# The density pair and the nuclear Kohn–Sham potential of H₂

The ground state of H₂ yields two densities: one for the electrons, seen from the molecular axis, and one for the separation of the nuclei. This guide proves that the pair fixes the potentials that act on it, and then constructs the potential in which the nuclei alone reproduce their density. At each **Predict**, write down your answer before reading on.

## 1. Premises and coordinates

The molecule has two protons of mass $m_p$ at $\mathbf R_A,\mathbf R_B$ and two electrons of mass $m$ at $\mathbf r_1,\mathbf r_2$. The Hamiltonian is non-relativistic, with Coulomb interactions $W$ and no magnetic field. Define

$$\mathbf R=\mathbf R_A-\mathbf R_B,\qquad \mathbf x_i=\mathbf r_i-\tfrac12(\mathbf R_A+\mathbf R_B),$$

and let $\mathbf X$ be the centre of mass of all four particles, with total mass $M_t=2m_p+2m$. The chain rule gives

$$\nabla_{A}=\nabla_{\mathbf R}-\tfrac12\sum_i\nabla_i+\frac{m_p}{M_t}\nabla_{\mathbf X},\quad
\nabla_{B}=-\nabla_{\mathbf R}-\tfrac12\sum_i\nabla_i+\frac{m_p}{M_t}\nabla_{\mathbf X},\quad
\nabla_{\mathbf r_i}=\nabla_i+\frac{m}{M_t}\nabla_{\mathbf X}.$$

**Predict.** Which cross terms survive when these are squared and divided by the masses?

The terms in $\nabla_{\mathbf R}\cdot\nabla_i$ and $\nabla_{\mathbf R}\cdot\nabla_{\mathbf X}$ have opposite signs for A and B and cancel. The terms in $\nabla_{\mathbf X}\cdot\nabla_i$ from the protons cancel those from the electrons. The cross term between the two electrons survives:

$$T=-\frac{\hbar^2}{2M_t}\nabla_{\mathbf X}^2-\frac{\hbar^2}{2\mu}\nabla_{\mathbf R}^2-\frac{\hbar^2}{2m}\sum_i\nabla_i^2-\frac{\hbar^2}{4m_p}\Big(\sum_i\nabla_i\Big)^2,\qquad \mu=\frac{m_p}{2}.$$

The motion of $\mathbf X$ separates and is dropped. The rest is the internal problem.

Now add two potentials, which serve as the handles of the theorem:

- $U(R)$ acts on the nuclear separation $R=|\mathbf R|$.
- $v(\mathbf s)$ acts on each electron at its body-frame position $\mathbf s_i=O_{\mathbf R}^{-1}\mathbf x_i$, where the rotation $O_{\mathbf R}$ carries the $z$ axis onto the direction of $\mathbf R$.

Both are real and bounded. The function $v$ is symmetric about the $z$ axis and even in $z$, so it depends on $\mathbf x_i$ through the distance from the molecular axis and the magnitude of the coordinate along it. The free molecule has $v=0$ and $U=0$. The internal Hamiltonian is

$$H=-\frac{\hbar^2}{2\mu}\nabla_{\mathbf R}^2+H_e(\mathbf R)+U(R),$$

$$H_e=-\frac{\hbar^2}{2m}\sum_i\nabla_i^2-\frac{\hbar^2}{4m_p}\Big(\sum_i\nabla_i\Big)^2+W+\sum_i v(\mathbf s_i).$$

Here $\nabla_{\mathbf R}$ acts at fixed $\mathbf x_i$, not at fixed $\mathbf s_i$. The coupling of electronic motion to rotation is therefore contained in $\nabla_{\mathbf R}^2$.

The potentials considered are those for which $H$ has a normalisable state of lowest energy.

## 2. The ground state is positive

The kinetic operator in $H$ is positive, with constant real coefficients, and the potential is a sum of Coulomb terms and bounded terms. Under these conditions the Perron–Frobenius theorem for Schrödinger operators applies: the lowest eigenvalue belongs to one spatial function, which can be chosen continuous and strictly positive. Call it $\Psi(\mathbf R,\mathbf x_1,\mathbf x_2)$, normalised to one.

**Predict.** What does this uniqueness imply about the symmetry of $\Psi$?

Suppose an operation leaves $H$ unchanged and permutes or rotates coordinates. It maps $\Psi$ to a positive ground state of the same norm, hence to $\Psi$ itself. This has three consequences:

1. A common rotation of $\mathbf R,\mathbf x_1,\mathbf x_2$ leaves $\Psi$ unchanged, so the total orbital angular momentum is zero.
2. Exchange of the electrons leaves $\Psi$ unchanged. With an electronic spin singlet, the full function is antisymmetric, as required.
3. Exchange of the protons, $\mathbf R\to-\mathbf R$, leaves $\Psi$ unchanged. A nuclear spin singlet completes it.

Thus $\Psi$ is an allowed state of H₂, and since it has the lowest energy of all spatial functions, it is the ground state.

## 3. Why laboratory densities do not serve

Put the free molecule in a periodic box of volume $\Omega$, with interactions that depend on coordinate differences and share the period. The lowest state is again unique.

**Predict.** What is the laboratory density of the electrons?

A shift of all particles by the same vector $\mathbf a$ leaves the Hamiltonian unchanged. The unique ground state is therefore mapped to itself up to a phase, and its squared modulus is unchanged. Integrating over all coordinates but one gives

$$n_e(\mathbf r+\mathbf a)=n_e(\mathbf r)\quad\text{for every }\mathbf a,\qquad\text{so}\qquad n_e=\frac{2}{\Omega}.$$

The same argument gives $2/\Omega$ for the protons. These values contain the particle numbers and the volume, but nothing of the interaction or the bond. Two free molecules with different interactions and the same particle numbers share them.

The internal densities retain the structure. Define

$$\Gamma(\mathbf R)=\int|\Psi|^2\,d^3x_1d^3x_2,\qquad
\rho(\mathbf s)=2\int|\Psi(\mathbf R,O_{\mathbf R}\mathbf s,\mathbf x_2)|^2\,d^3R\,d^3x_2 .$$

They integrate to 1 and 2. The rotation $O_{\mathbf R}$ is defined up to a turn about the molecular axis. Rotational invariance of $\Psi$, together with the integration over $\mathbf x_2$, makes $\rho$ independent of that choice. It also makes $\Gamma$ a function of $R$ alone.

The definitions are matched to the two handles. A rotation has unit Jacobian, so replacing $\mathbf x_1$ by $O_{\mathbf R}\mathbf s$ gives

$$\Big\langle\Psi\Big|\sum_i v(\mathbf s_i)+U(R)\Big|\Psi\Big\rangle=\int\rho\,v\,d^3s+\int\Gamma\,U\,d^3R. \tag{1}$$

## 4. The multicomponent Hohenberg–Kohn theorem

**Theorem.** For fixed masses and interactions, the ground-state pair $(\rho,\Gamma)$ determines $v$ and $U$, each up to an additive constant.

Take two sets $(v,U)$ and $(v',U')$ with Hamiltonians $H,H'$, ground states $\Psi,\Psi'$ and energies $E,E'$. Write $\Delta v=v'-v$ and $\Delta U=U'-U$.

**Step A: different potentials give different states.** Suppose $\Psi=\Psi'$. Subtracting the two Schrödinger equations leaves

$$\big[\Delta v(\mathbf s_1)+\Delta v(\mathbf s_2)+\Delta U(R)\big]\Psi=(E'-E)\Psi .$$

**Predict.** What permits division by $\Psi$, and what follows?

Strict positivity permits it. The bracket therefore equals $E'-E$ throughout configuration space, apart from a set of measure zero. Vary $\mathbf s_1$ with the other variables held fixed: $\Delta v$ must be a constant $c$. What remains says that $\Delta U$ is a constant $d$, with

$$E'-E=2c+d .$$

Hence, if the potentials differ by more than constants, $\Psi\ne\Psi'$.

**Step B: different states give different pairs.** Let the potentials differ by more than constants, and suppose that both ground states nevertheless give the same $(\rho,\Gamma)$. By Step A, $\Psi$ is not the ground state of $H'$. Since that ground state is unique, the Rayleigh–Ritz principle is strict:

$$E'<\langle\Psi|H'|\Psi\rangle=E+\int\rho\,\Delta v\,d^3s+\int\Gamma\,\Delta U\,d^3R,$$

where equation (1) was used.

**Predict.** Write the companion inequality, with the roles exchanged, and add the two.

The companion is

$$E<E'-\int\rho\,\Delta v\,d^3s-\int\Gamma\,\Delta U\,d^3R .$$

The integrals cancel because the densities are the same, and the sum reads $E+E'<E'+E$. This contradiction proves the theorem.

The two constants enter $H$ through the sum $2c+d$. The choice $d=-2c$ leaves $H$ itself unchanged, while any other choice shifts every energy by $2c+d$. The state is the same in all cases. The pair therefore determines $\Psi$, and with it every ground-state expectation value of an operator that does not itself contain the undetermined constants.

## 5. Factorising the ground state

Write the exact state as a nuclear amplitude times a conditional electronic amplitude:

$$\Psi=\chi(\mathbf R)\,\Phi_{\mathbf R}(\mathbf x_1,\mathbf x_2),\qquad \langle\Phi_{\mathbf R}|\Phi_{\mathbf R}\rangle=1\ \text{at each }\mathbf R.$$

From here on, angle brackets around $\Phi_{\mathbf R}$ denote integration over the electrons alone. The normalisation gives $|\chi|^2=\Gamma$. The phase is fixed by the convention $\chi=\sqrt\Gamma>0$, so that $\Phi_{\mathbf R}=\Psi/\sqrt\Gamma$ is real. Assume that these functions are smooth enough away from $R=0$ to differentiate twice and to exchange derivatives with electronic integrals.

**Predict.** What is $\langle\Phi_{\mathbf R}|\nabla_{\mathbf R}\Phi_{\mathbf R}\rangle$?

For a real function it is half the gradient of the norm:

$$\langle\Phi_{\mathbf R}|\nabla_{\mathbf R}\Phi_{\mathbf R}\rangle=\tfrac12\nabla_{\mathbf R}\langle\Phi_{\mathbf R}|\Phi_{\mathbf R}\rangle=0. \tag{2}$$

The vector potential $-i\hbar\langle\Phi_{\mathbf R}|\nabla_{\mathbf R}\Phi_{\mathbf R}\rangle$ of the factorisation vanishes in this gauge. The nuclear probability current, $(\hbar/\mu)\,\mathrm{Im}\int\Psi^*\nabla_{\mathbf R}\Psi\,d^3x_1d^3x_2$, vanishes as well because $\Psi$ is real. This is the current-free condition, here derived from positivity.

Taking the divergence of equation (2) gives a second relation:

$$\langle\Phi_{\mathbf R}|\nabla_{\mathbf R}^2\Phi_{\mathbf R}\rangle=-\langle\nabla_{\mathbf R}\Phi_{\mathbf R}|\nabla_{\mathbf R}\Phi_{\mathbf R}\rangle. \tag{3}$$

Now insert $\Psi=\chi\Phi_{\mathbf R}$ into $H\Psi=E\Psi$, multiply by $\Phi_{\mathbf R}$, and integrate over the electrons. The product rule produces

$$-\frac{\hbar^2}{2\mu}\Big[\nabla^2\chi+2\nabla\chi\cdot\langle\Phi_{\mathbf R}|\nabla\Phi_{\mathbf R}\rangle+\chi\langle\Phi_{\mathbf R}|\nabla^2\Phi_{\mathbf R}\rangle\Big]+\big[\langle\Phi_{\mathbf R}|H_e|\Phi_{\mathbf R}\rangle+U\big]\chi=E\chi .$$

**Predict.** Which term disappears, and which becomes a positive potential?

Equation (2) removes the middle term. Equation (3) turns the third into a positive potential. The result is

$$\Big[-\frac{\hbar^2}{2\mu}\nabla^2+\varepsilon(R)\Big]\sqrt\Gamma=E\sqrt\Gamma, \tag{4}$$

$$\varepsilon=U+\langle\Phi_{\mathbf R}|H_e|\Phi_{\mathbf R}\rangle+\frac{\hbar^2}{2\mu}\langle\nabla_{\mathbf R}\Phi_{\mathbf R}|\nabla_{\mathbf R}\Phi_{\mathbf R}\rangle. \tag{5}$$

No Born–Oppenheimer approximation has entered. The function $\Phi_{\mathbf R}$ comes from the full state $\Psi$, and the last term of equation (5) records how it changes with $\mathbf R$. Rotational invariance makes $\varepsilon$ a function of $R$.

## 6. The nuclear Kohn–Sham potential

Define the nuclear Kohn–Sham system as a relative motion with mass $\mu$ in a local potential $U_s(R)$, with no electrons, whose ground-state density is the given $\Gamma$. Fix the additive constant by requiring its lowest eigenvalue to be $E$. Admit potentials whose lowest state is unique and positive for $R>0$.

**Uniqueness.** The ground state of any admissible $U_s$ is positive and has squared modulus $\Gamma$.

**Predict.** How much freedom is left in its wavefunction, and hence in $U_s$?

None: the wavefunction is $\sqrt\Gamma$. Solving its Schrödinger equation for the potential gives

$$\boxed{U_s(R)=E+\frac{\hbar^2}{2\mu}\,\frac{\nabla^2\sqrt{\Gamma}}{\sqrt{\Gamma}}} \tag{6}$$

Solving equation (4) for $\varepsilon$ gives the same right-hand side, so $U_s=\varepsilon$. The nuclear Kohn–Sham potential is the exact-factorisation surface in the gauge without a vector potential.

**Existence.** It remains to show that $\sqrt\Gamma$ is the lowest state in this potential, not merely an eigenstate. Let $h=-(\hbar^2/2\mu)\nabla^2+U_s$. Take smooth trial functions $f=\sqrt\Gamma\,g$ that vanish near $R=0$ and beyond some large distance. By convention, the energy of a general state is defined by limits of such functions. Equation (4) removes the terms in which $g$ is not differentiated:

$$(h-E)f=-\frac{\hbar^2}{2\mu}\big(2\nabla\sqrt\Gamma\cdot\nabla g+\sqrt\Gamma\,\nabla^2g\big)=-\frac{\hbar^2}{2\mu}\frac{1}{\sqrt\Gamma}\nabla\cdot(\Gamma\nabla g).$$

**Predict.** Multiply by $f^*$ and integrate by parts. What sign results?

The surface terms vanish, and

$$\langle f|h-E|f\rangle=\frac{\hbar^2}{2\mu}\int\Gamma\,|\nabla g|^2\,d^3R\ \ge 0. \tag{7}$$

No state lies below $E$, and $\sqrt\Gamma$ attains it. Its positivity makes it the ground state in the admitted class.

Equation (6) also shows how the information is divided. The shape of $U_s$ follows from $\Gamma$ alone, whereas its absolute height requires $E$. To resolve that shape into the three parts of equation (5), one needs $\Phi_{\mathbf R}$, which the pair $(\rho,\Gamma)$ determines through the theorem.

## 7. Numerical illustration: a model H₂ density

For a function of $R$, set $u=R\sqrt\Gamma$. Then $\nabla^2\sqrt\Gamma=u''/R$, and equation (6) becomes

$$U_s-E=\frac{\hbar^2}{2\mu}\frac{u''}{u}. \tag{8}$$

**Predict.** Where does the potential cross the energy $E$?

It does so where $u''=0$ with a change of sign. The classical turning points are the inflection points of $u$.

Take a model of H₂ with the assumed form $u\propto R^{a}e^{-bR}$. Its parameters are set by an assumed mean separation $\bar R=$ 0.75 Å and an assumed standard deviation $\sigma=$ 0.09 Å. The probability density of $R$ is proportional to $u^2$, so gamma-function integrals give

$$\bar R=\frac{2a+1}{2b},\qquad \sigma^2=\frac{2a+1}{4b^2}.$$

Dividing these relations yields

$$b=\frac{\bar R}{2\sigma^2},\qquad a=\frac12\Big(\frac{\bar R^2}{\sigma^2}-1\Big).$$

The values are $a=$ 34.2 and $b=$ 46.3 Å⁻¹. Two derivatives of $u$ turn equation (8) into

$$U_s-E=\frac{\hbar^2}{2\mu}\left[\frac{a(a-1)}{R^2}-\frac{2ab}{R}+b^2\right]. \tag{9}$$

**Predict.** Does the minimum lie at the mean separation?

Setting the derivative to zero gives $R_{\min}=(a-1)/b$, which is smaller than $\bar R$ by $3/(2b)$. Here $R_{\min}=$ 0.718 Å. Substituting it into equation (9) makes the bracket equal to $-b^2/(a-1)$, so the energy lies above the minimum by

$$E-U_s(R_{\min})=\frac{\hbar^2b^2}{2\mu(a-1)}=\frac{\hbar^2}{4\mu\sigma^2}\,\frac{1}{1-3\sigma^2/\bar R^2}. \tag{10}$$

With $\mu=m_p/2$, this zero-point height is **268 meV**.

The bracket in equation (9) vanishes when $(a-bR)^2=a$, so the turning points are

$$R_\pm=\frac{a\pm\sqrt a}{b}.$$

They lie at 0.613 Å and 0.866 Å. The assumed mean, width and shape of the density have thus fixed the well, its minimum and the height of the level above it. These numbers belong to the model density. The absolute value of $E$ was not needed for any of them.

The potential crosses the level $E$ at the two separations where $u$ changes its curvature. The figure shows $U_s-E$ from equation (9) and the amplitude $u$, scaled to an arbitrary height, for $\bar R=$ 0.75 Å and $\sigma=$ 0.09 Å. Between the turning points $u$ bends towards the axis, and outside them it bends away.

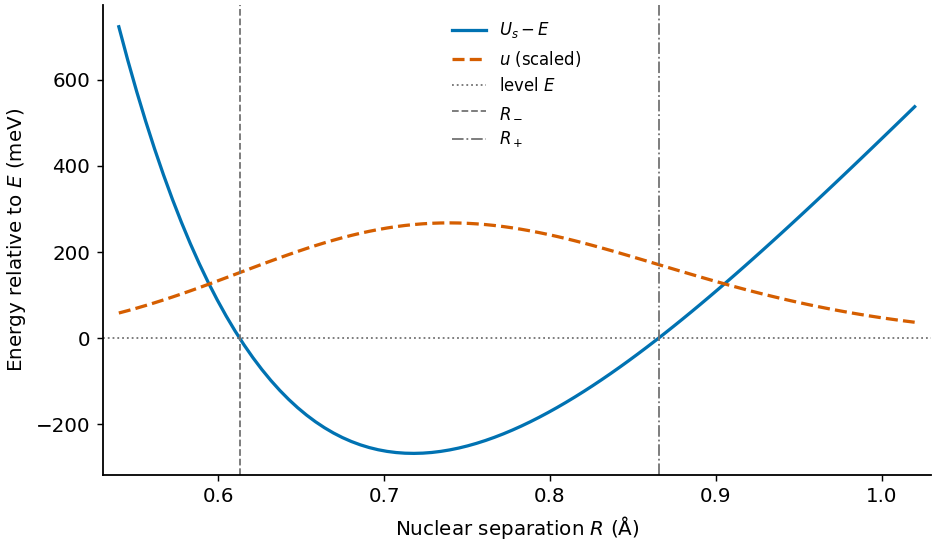

